Surface tension as excess grand potential: a three-layer GaAs(001) slab

General statement

I take a planar interface of total area A between two homogeneous phases at common temperature T, pressure p and chemical potentials μ_i. The total volume is V = V₁ + V₂, split by a dividing surface. The grand potential is Ω = F − Σ μ_i N_i. In each phase k the free energy density f_k and the number densities n_ik obey

f_k − Σ μ_i n_ik = −p.

For a crystal I assume hydrostatic pressure and equilibrium for adding whole formula units. By γ I mean the reversible work per new area at fixed strain, not the surface stress. At fixed T, V and μ_i this work is the change of Ω. The homogeneous phases alone would have −pV, so γ = (Ω + pV)/A.

The excesses per area are f^s = (F − f₁V₁ − f₂V₂)/A and Γ_i = (N_i − n_i1 V₁ − n_i2 V₂)/A. Inserting the bulk relation gives

γ = (Ω + pV)/A = f^s − Σ μ_i Γ_i.

V₁ and V₂ enter the middle expression through their sum alone, so γ does not depend on where I put the dividing surface. The equality γ = f^s holds if and only if Σ μ_i Γ_i = 0. For one component with μ ≠ 0 this means Γ = 0, the equimolar surface.

A three-layer slab

My model slab has, per surface cell of area a, a fixed core Ga–As–Ga. Outside each Ga layer there is one site that is empty or holds one As atom. Neighbouring layers share two bonds per cell, each of energy −ε, and an added As atom makes two such bonds. Added atoms do not interact. Separated atoms have energy zero, vibrations are left out, and the outside is empty, so p = 0.

The bulk has four bonds per GaAs pair, hence μ_Ga + μ_As = −4ε. One free variable remains, which I write as δ = μ_As + 2ε. Then μ_Ga = −2ε − δ.

The core contributes −4ε − 2μ_Ga − μ_As = −μ_Ga = 2ε + δ to Ω. Each outer site has the partition function 1 + exp(δ/kT), where k is Boltzmann's constant. Per cell,

Ω = 2ε + δ − 2kT ln[1 + exp(δ/kT)].

There are two faces, so A = 2a per cell, and

γa = ε − kT ln[2 cosh(δ/2kT)].

A thicker core gives the same γ, because each further GaAs pair adds −4ε − μ_Ga − μ_As = 0 to Ω.

Counting atoms

The occupation of an outer site is θ = 1/[1 + exp(−δ/kT)]. The mean numbers per cell are N_Ga = 2 and N_As = 1 + 2θ, which differ unless δ = 0. The free energy is

F = −4ε − 4εθ + 2kT[θ ln θ + (1 − θ) ln(1 − θ)].

I place the two dividing surfaces symmetrically so that bulk crystal filling the space between them would contain s pairs per cell. Then

f^s a = (F + 4εs)/2, Γ_Ga a = (2 − s)/2, Γ_As a = (1 + 2θ − s)/2.

In f^s − Σ μ_i Γ_i the coefficient of s is (4ε + μ_Ga + μ_As)/(2a) = 0. This is the general cancellation, here in one line.

Numbers

I assume ε = 1.6 eV and a = 0.16 nm², and set T = 800 K and δ = −0.1 eV. This gives μ_Ga = −3.10 eV, μ_As = −3.30 eV, θ = 0.190 and N_As = 1.38. The slab has more Ga than As. The closed form gives γa = 1.535 eV, or γ = 1.54 J/m² for the model.

Now I move the dividing surfaces:

1. Γ_Ga = 0, at s = 2: Γ_As a = −0.310, f^s a = 2.559 eV, and f^s a − μ_As Γ_As a = 1.535 eV.

2. Γ_As = 0, at s = 1.38: Γ_Ga a = 0.310, f^s a = 0.5742 eV, and f^s a − μ_Ga Γ_Ga a = 1.535 eV.

3. Σ μ_i Γ_i = 0, at s = 1.68: Γ_Ga a = 0.160, Γ_As a = −0.150, and f^s a = 1.535 eV.

The three values of f^s differ, while γ is the same each time. In the third case f^s equals γ although neither Γ vanishes: the two terms μ_i Γ_i cancel. With unequal Ga and As numbers no single s makes both Γ_i zero.

What the unequal numbers do

Differentiating the closed form at fixed T gives

a dγ/dμ_As = −½ tanh(δ/2kT) = (N_Ga − N_As)/2.

The excess of Ga over As is therefore the slope of γ against μ_As. For the numbers above the slope is 0.310 per cell. It is positive for δ < 0 and negative for δ > 0, so γ is largest at δ = 0, where the slab is stoichiometric on average and γa = ε − kT ln 2. There s = 2 makes both Γ_i zero, and f^s = γ at that dividing surface.

Compared with γa, the excess free energy f^s a at the dividing surfaces Γ_Ga = 0 and Γ_As = 0 varies far more strongly with δ, here plotted at T = 800 K and ε = 1.6 eV. The first f^s curve falls and the second rises, and both meet γa only at δ = 0.

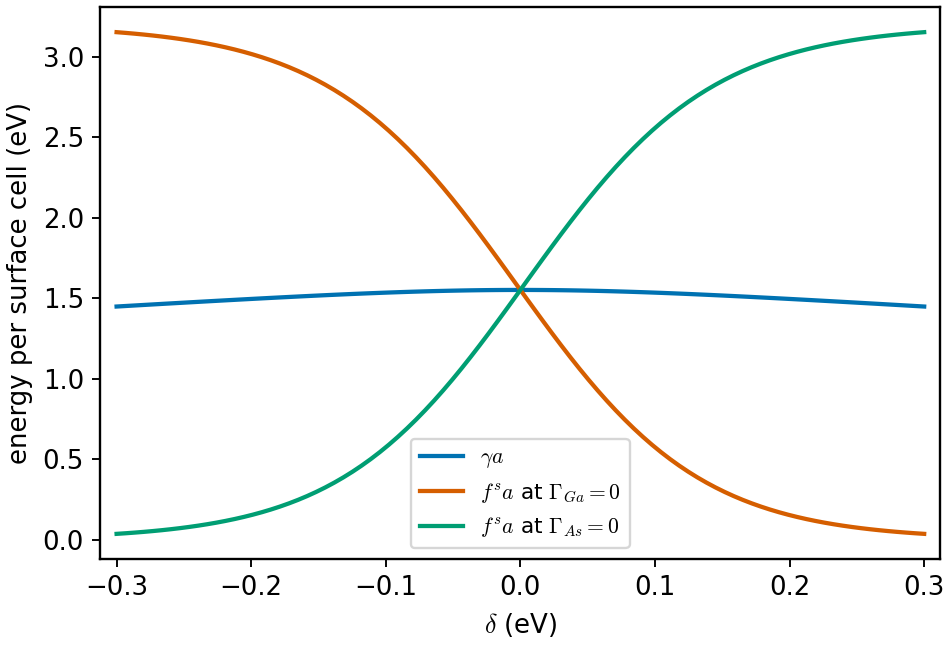

